\section*{Icosahedral shells when $l$ is not conserved}

I take one spinless electron on a sphere of radius $R$, with angular momentum $\hbar\mathbf L$:
\begin{equation}
\mathcal H=B\mathbf L^2+V,\qquad B=\frac{\hbar^2}{2m_eR^2},\qquad V=\sum_{k>0}v_kK_k .
\end{equation}
Each $K_k$ is a real, $I_h$-invariant harmonic of rank $k$ with unit mean square; inversion makes $k$ even. I measure each shell's levels from $\epsilon_l=Bl(l+1)$.

Reducing the rotation characters $\sin[(l+\tfrac12)\phi]/\sin(\phi/2)$ in $I$ gives
\begin{equation}
\begin{array}{c|cccccc}
l&1&2&3&4&5&6\\ \hline
\Gamma&T_1&H&T_2+G&G+H&T_1+T_2+H&A+T_1+G+H
\end{array}
\end{equation}
with parity $(-1)^l$. The invariant $A$ first recurs at rank 6, so $V$ starts at $k=6$.

\paragraph{Where the assumption enters.}
The assumption I examine is that each shell is isolated, so that I may diagonalise $V$ at fixed $l$. The triangle rule then requires $k\le 2l$: the p and d shells feel nothing, and the f shell feels $v_6$ alone. Since $\sum_m|Y_{lm}|^2$ is constant and $V$ averages to zero, the trace within a shell vanishes:
\begin{equation}
3E^{(1)}(T_{2u})+4E^{(1)}(G_u)=0 .
\end{equation}
The p and d degeneracies survive without isolation: $T_1$ and $H$ are irreducible, so by Schur's lemma $V$ cannot split them. The trace rule has to be rederived.

\paragraph{The first correction.}
I now admit couplings between shells, small compared with their spacings. No representation repeats within any shell listed above, so symmetry fixes the zeroth-order states $|l\Gamma\rangle$, and
\begin{equation}\label{eq:second}
E^{(2)}_{l\Gamma}=\sum_{l'\ne l}\sum_{m'}\frac{|\langle l'm'|V|l\Gamma\rangle|^2}{\epsilon_l-\epsilon_{l'}} .
\end{equation}
To average this over the shell I use the addition theorem twice, with $x=\mathbf n\cdot\mathbf n'$ for unit vectors $\mathbf n,\mathbf n'$:
\begin{equation}
\sum_{mm'}|\langle l'm'|V|lm\rangle|^2=\frac{(2l+1)(2l'+1)}{(4\pi)^2}\iint V(\mathbf n)V(\mathbf n')P_l(x)P_{l'}(x)\,d\Omega\,d\Omega' .
\end{equation}
The Legendre product expansion and orthogonality give
\begin{equation}
P_lP_{l'}=\sum_k(2k+1)\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2P_k,\qquad
\iint V(\mathbf n)V(\mathbf n')P_k(x)\,d\Omega\,d\Omega'=\frac{(4\pi)^2v_k^2}{2k+1},
\end{equation}
where the bracket is a $3j$ symbol. The barycentre therefore moves by
\begin{equation}\label{eq:bary}
\Delta_l=\sum_k\frac{v_k^2}{B}\sum_{l'\ne l}\frac{2l'+1}{l(l+1)-l'(l'+1)}\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2 .
\end{equation}
For $l=3$ the one lower odd shell, $l'=1$, would need $k\le4$. Every surviving term is thus negative, and through second order, for nonzero $V$,
\begin{equation}
3E(T_{2u})+4E(G_u)=7\Delta_3<0 .
\end{equation}
Ranks above 6 contribute to $\Delta_3$, so the f levels no longer depend on a single parameter.

\paragraph{Size for the $\pi$ shells of C$_{60}$.}
By the same character reduction, ranks 6 and 10 are the ones that split $l=5$ at first order. I keep these two, with $K_k$ a positive multiple of $\sum_iP_k(\mathbf n\cdot\mathbf n_i)$ over the six fivefold axes $\mathbf n_i$. I assume $R=3.5$~\AA, $v_6=0.2$~eV and $v_{10}=1.0$~eV, so the numbers belong to this model; $B=0.311$~eV.

I diagonalise $V$ within $l=5$, identify $t_{1u}$ as the triplet that couples to $l=1$, and insert the eigenvectors in Eq.~\eqref{eq:second}, whose sum ends at $l'=15$:

\begin{center}
\begin{tabular}{lrr}
level & $E^{(1)}$ (meV) & $E^{(2)}$ (meV)\\ \hline
$h_u$ & $-467.3$ & $-21.6$\\
$t_{1u}$ & $316.2$ & $-45.8$\\
$t_{2u}$ & $462.6$ & $-39.2$
\end{tabular}
\end{center}

The largest admixed weight, Eq.~\eqref{eq:second} with squared denominators, is $0.45$\%, consistent with weak coupling. With weights 5, 3, 3 the first-order shifts average to zero and the second-order shifts to $\Delta_5=-33.0$~meV, as Eq.~\eqref{eq:bary} requires. Shell mixing changes the $h_u$--$t_{1u}$ gap by $-3.1$\% and the $t_{1u}$--$t_{2u}$ gap by $4.5$\%. In the same field the f-shell sum becomes $7\Delta_3=-289.8$~meV, and the d shell moves by $\Delta_2=-37.7$~meV without splitting.

All three barycentres lie below zero, where isolated shells would keep them, and fall quadratically as $v_{10}$ grows. The curves are Eq.~\eqref{eq:bary} for $l=2$, $3$ and $5$, with $v_6=0.2$~eV and $R=3.5$~\AA\ held fixed. At the assumed $v_{10}=1.0$~eV most of the d and f shifts comes from rank 10, which neither shell feels at first order.

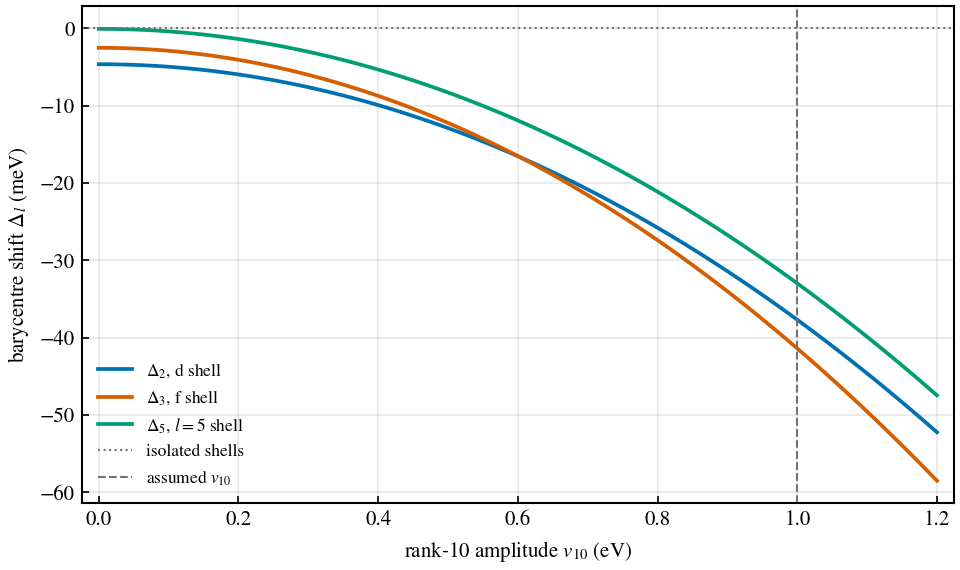

